# Reading the Kerr index as a small difference

The Kerr index $n_2$ is the refractive-index change per unit light intensity. Here it is calculated for a model semiconductor with two parabolic bands and round parameters, not for a real material.

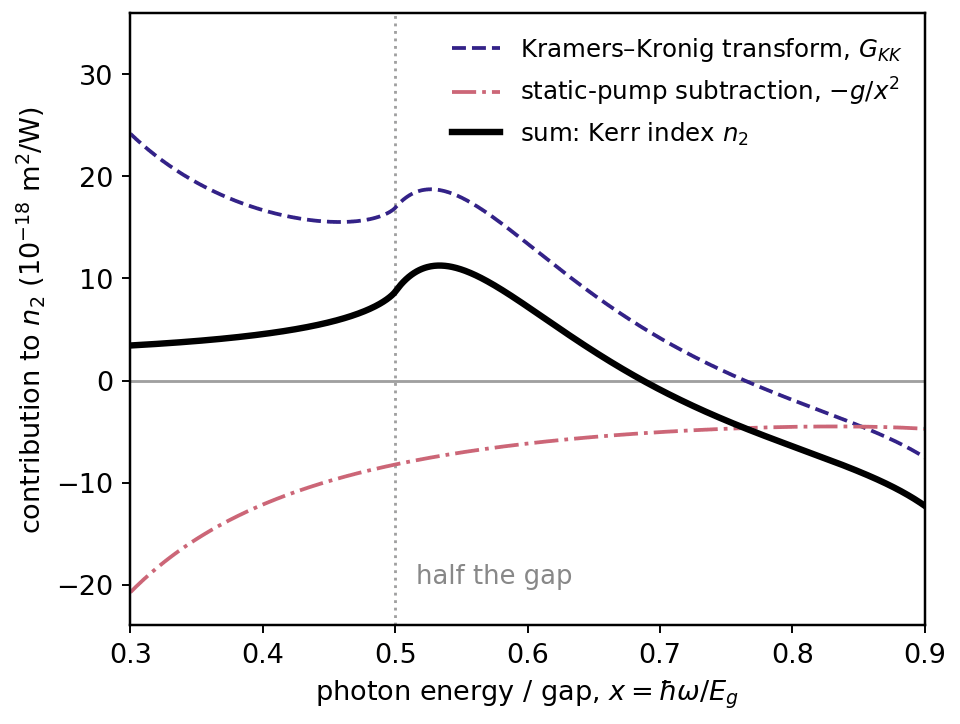

Read to about ±1, in $10^{-18}$ m²/W:

| $x$ | dashed | dash-dotted | black |
|---|---|---|---|
| 0.3 | 24 | −21 | 3 |
| 0.4 | 17 | −12 | 5 |
| 0.6 | 13 | −6 | 7 |
| 0.7 | 4 | −5 | −1 |

At a glance, the subtraction matters on the left and fades to the right. The table shows two different effects. From 0.3 to 0.4 the dashed curve falls by about 7, yet the black one rises, because the subtraction weakens by about 9.

At 0.7 the subtraction is only a quarter of its size at 0.3, but there it decides the sign: +4 becomes −1. It moves the zero crossing from about 0.76 to 0.69.

What is subtracted is the response to a static, uniform pump vector potential. That produces no electric field, so it should have no effect; the simplified model gives one anyway. Removing it is a prescription, and a complete model could also change what remains. Both curves turn negative below the gap, but the sign at 0.7 rests on that choice.